Student: For a uniform RC line with an open output, the stop-band amplitude ratio is supposed to be 2 exp(−√(ωRC/2)). Take a doped polysilicon gate line with R = 50 kΩ and C = 1 pF at 4 K. At 1000 MHz the formula promises 102.8 dB of attenuation. What am I assuming when I believe that?

Lecturer: Let us derive it and mark the place. R and C are totals, spread evenly along the line, and C goes to ground. Both are independent of frequency and voltage, and the line has no inductance and no leakage. Temperature enters through R and C, which we take as the values at 4 K. Signals vary as exp(iωt), with ω = 2πf. Let s run from 0 at the input to 1 at the output, and let I be the current toward the output. Ohm's law and charge conservation give

dV/ds = −RI,  dI/ds = −iωCV.

Hence d²V/ds² = θ²V, where θ² = iωRC. We choose the root θ = (1 + i)a, with a = √(ωRC/2). The solution that takes the values Vout and Iout at s = 1 is

V(s) = Vout cosh[θ(1 − s)] + (R Iout/θ) sinh[θ(1 − s)],

so at the input

Vin = Vout cosh θ + (R Iout/θ) sinh θ.  (1)

Now set Iout = 0. The transfer function Vout/Vin becomes H₀ = 1/cosh θ. Since |cosh θ|² = (cosh 2a + cos 2a)/2,

|H₀| = 2 exp(−a)/√[1 + 2 exp(−2a) cos 2a + exp(−4a)],  (2)

which tends to your 2 exp(−a) for large a. The assumption to examine is Iout = 0.

Student: That is hardly an assumption. It is what "open" means.

Lecturer: "Open" says that no load is attached. Iout = 0 says in addition that no current reaches the output by a route that bypasses the line. Let us drop that second part and connect a lumped bridging capacitance Cb from input to output. I take an assumed value Cb = 0.1 fF, so the corrections we compute belong to this model. Define p = Cb/C, here 1 × 10⁻⁴.

Student: With p that small, I expect a relative correction of order p, and we can stop.

Lecturer: Work it out first. The current that leaves the end of the line flows into the bridge, so Iout = iωCb(Vout − Vin), or R Iout = pθ²(Vout − Vin). Put this into (1) and solve for H = Vout/Vin:

H = (1 + pθ sinh θ)/(cosh θ + pθ sinh θ).  (3)

Divide above and below by cosh θ:

H = (H₀ + u)/(1 + u),  with u = pθ tanh θ.  (4)

To interpret u, set Vin = 0 in (1). The impedance seen looking back into the output is then Z = −Vout/Iout = R tanh θ/θ, and u = iωCbZ. So u is the ratio of the line's output impedance to the impedance of the bridge. Expanding (4) to first order in p gives

H₁ = H₀ + u(1 − H₀).  (5)

The second term is the first correction.

Student: How do I know that the higher orders don't undo it?

Lecturer: Subtract. From (4), H − H₀ = u(1 − H₀)/(1 + u), and therefore

H − H₁ = −u(H − H₀).

The first correction misses the full change by the fraction |u|. In the stop band tanh θ tends to 1, so |u| tends to √2 pa. At 1000 MHz, |u| = 0.00177.

Student: Then I was right. The expansion parameter is small, so the correction is small.

Lecturer: It is small compared with 1. But you must compare it with H₀, whose magnitude at that frequency is 7.21 × 10⁻⁶. The term u is added to H₀ in the numerator of (4), and it carries no factor exp(−a).

Student: Wouldn't any capacitor on the output do the same damage? A gate at the end of the line is a capacitor too.

Lecturer: Connect the same Cb from the output to ground and see. Now Iout = iωCbVout, and (1) gives H = H₀/(1 + u). This correction multiplies H₀, as you expected. At 1000 MHz it adds 0.011 dB of attenuation. The difference is that the far plate of the bridge sits at Vin, which has not been attenuated.

Student: All right. What replaces my stop-band formula?

Lecturer: From (3), the ratio to the ideal result is

H/H₀ = (1 + pθ sinh θ)/(1 + u).

Take exp(−a) ≪ 1 and pa ≪ 1. Then sinh θ ≈ exp(θ)/2 and 1 + u ≈ 1. With θ = √2 a exp(iπ/4), the second term in the numerator becomes η exp[i(a + π/4)], where

η = pa exp(a)/√2.

Taking the magnitude and using (2),

|H| ≈ 2 exp(−a) √[1 + 2η cos(a + π/4) + η²].  (6)

The parameter η is the ratio of the amplitude through the bridge, √2 pa, to the amplitude through the line, 2 exp(−a). For η ≪ 1, your formula is multiplied by 1 + η cos(a + π/4).

Student: That can be less than 1. How can a second path reduce the output?

Lecturer: The two contributions are phasors. The one through the line lags the input by a, and the one through the bridge leads it by π/4. They reinforce or partly cancel according to the sign of the cosine. At 200 MHz we have η = 0.108 and the cosine is 0.994, so the approximate factor 1 + η cos(a + π/4) raises the amplitude by 10.71 percent. The full expression (3) gives 10.65 percent.

Student: And where does η stop being small?

Lecturer: The two amplitudes are equal at η = 1, that is, at a exp(a) = √2/p. The Lambert function W, defined by W(z) exp[W(z)] = z for positive z, solves this. Since f = a²/(πRC), the crossover frequency is

fₓ = [W(√2/p)]²/(πRC).  (7)

For our line it is 362 MHz. Here are the attenuations A₀ = −20 log₁₀|H₀| without the bridge and A = −20 log₁₀|H| with it, computed from (2) and (3):

f = 100 MHz:  a = 3.96,  η = 0.0148,  A₀ = 28.4 dB,  A = 28.4 dB
f = 200 MHz:  a = 5.60,  η = 0.108,  A₀ = 42.7 dB,  A = 41.8 dB
f = 500 MHz:  a = 8.86,  η = 4.42,  A₀ = 71.0 dB,  A = 60.2 dB
f = 1000 MHz:  a = 12.5,  η = 246,  A₀ = 102.8 dB,  A = 55.0 dB
f = 2000 MHz:  a = 17.7,  η = 6.25 × 10⁴,  A₀ = 147.9 dB,  A = 52.0 dB

At 1000 MHz the output amplitude is 246 times what you predicted, a loss of 47.8 dB of attenuation.

Student: In the last rows the attenuation falls as the frequency rises. Is that a mistake?

Lecturer: It follows from (6). For η ≫ 1, still with pa ≪ 1,

|H| ≈ √2 pa = Cb √(ωR/C).  (8)

The admittance of the bridge grows as ω while |Z| falls as 1/√ω, so their product grows as √ω. Minimising the magnitude of (3) over the tabulated range gives a greatest attenuation of 63.1 dB, at 421 MHz. That lies above fₓ, at a point where the cosine in (6) is negative and the two paths partly cancel.

The attenuation is plotted here against frequency for our line, R = 50 kΩ and C = 1 pF, without the bridge and with the assumed Cb = 0.1 fF. Well below fₓ the two curves nearly coincide. Above it A₀ keeps climbing, while A passes through its maximum of 63.1 dB and settles onto the falling line given by (8).

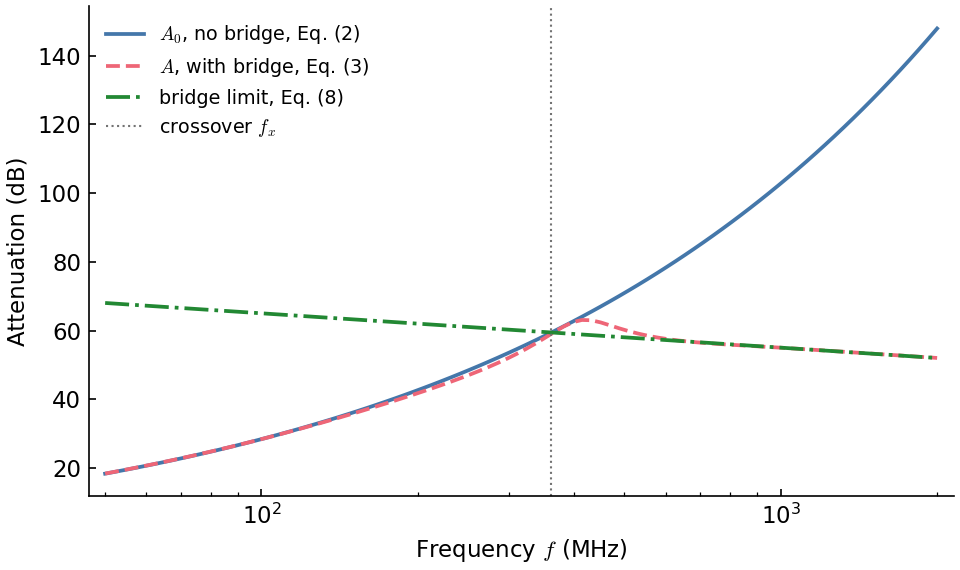

Student: Then I will make the line twice as long. That doubles the exponent.

Lecturer: It doubles both R and C, and (8) depends on their ratio. With Cb held fixed, A₀ at 1000 MHz rises to 211.7 dB, while A goes from 55.01 dB to 55.04 dB. Raising R at fixed C is worse: by (8) it increases the output as √R. In this regime you gain by lowering Cb or the ratio R/C.

Student: How low would Cb have to be?

Lecturer: Cutting it tenfold moves the crossover (7) to 586 MHz. To keep η below 1 at a chosen frequency you need

Cb < √2 C exp(−a)/a,

which at 1000 MHz is 4.07 × 10⁻⁴ fF. So, for the line we specified, your formula 2 exp(−a) holds under two conditions: exp(−a) ≪ 1, which puts you in the stop band, and pa exp(a)/√2 ≪ 1, which keeps the signal through the bridge well below the signal through the line.